# Three ways to add up a polaron's binding

A slow electron in a polar crystal lowers its energy by polarizing the ions around it. For weak coupling of strength $\alpha$, second-order perturbation theory sums this lowering over phonon wavevectors $q$, up to a cutoff $Q$. Each virtual phonon costs its own energy $\hbar\omega$ plus the electron's recoil energy, $q^2\hbar\omega$ if $q$ is measured in $k_0$, where $\hbar^2k_0^2/2m=\hbar\omega$ and $m$ is the band mass. For an electron at rest, a slice $dq$ therefore contributes

$$\frac{2\alpha}{\pi}\hbar\omega\,\frac{dq}{1+q^2}.$$

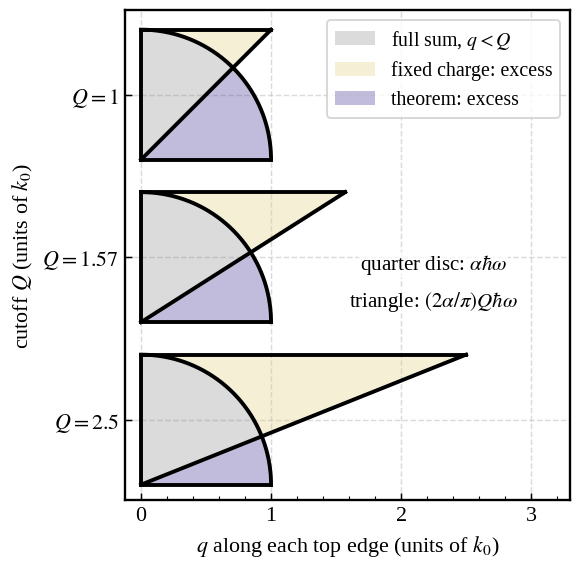

**Build one slice.** Mark a short step $dq$ on a top edge and join its ends to the lower-left corner. This sliver has area $dq/2$ and length $\sqrt{1+q^2}$. The arc cuts it at length 1, so the fraction $1/(1+q^2)$ of its area lies inside. The arc does the work of recoil.

**Add the slices.** There are three options:

- **Fixed charge:** ignore recoil and keep the whole triangle. The electron's mass drops out.
- **Theorem:** keep recoil but let $Q\to\infty$, filling the quarter disc. The lattice cutoff drops out.
- **Full sum:** keep both, leaving the grey sector. This needs both mass and cutoff.

**Choose.** In each row, compare the yellow and blue areas: the smaller one marks the better shortcut. Follow them from top to bottom and the choice changes. Both shortcuts contain the same grey sector, so they tie when triangle and quarter disc have equal areas:

$$\frac Q2=\frac\pi4,\qquad Q=\frac\pi2.$$

**Test the tie.** In that row, the slanted line meets the arc at a horizontal position of about 0.85. Its angle from the vertical is $\arcsin 0.85\approx58^\circ$, so grey fills $58/90\approx0.64$ of the quarter disc. Both shortcuts then overestimate the binding by more than half. Around the tie, use the full sum; save the fixed charge for $Q\ll1$ and the theorem for $Q\gg1$.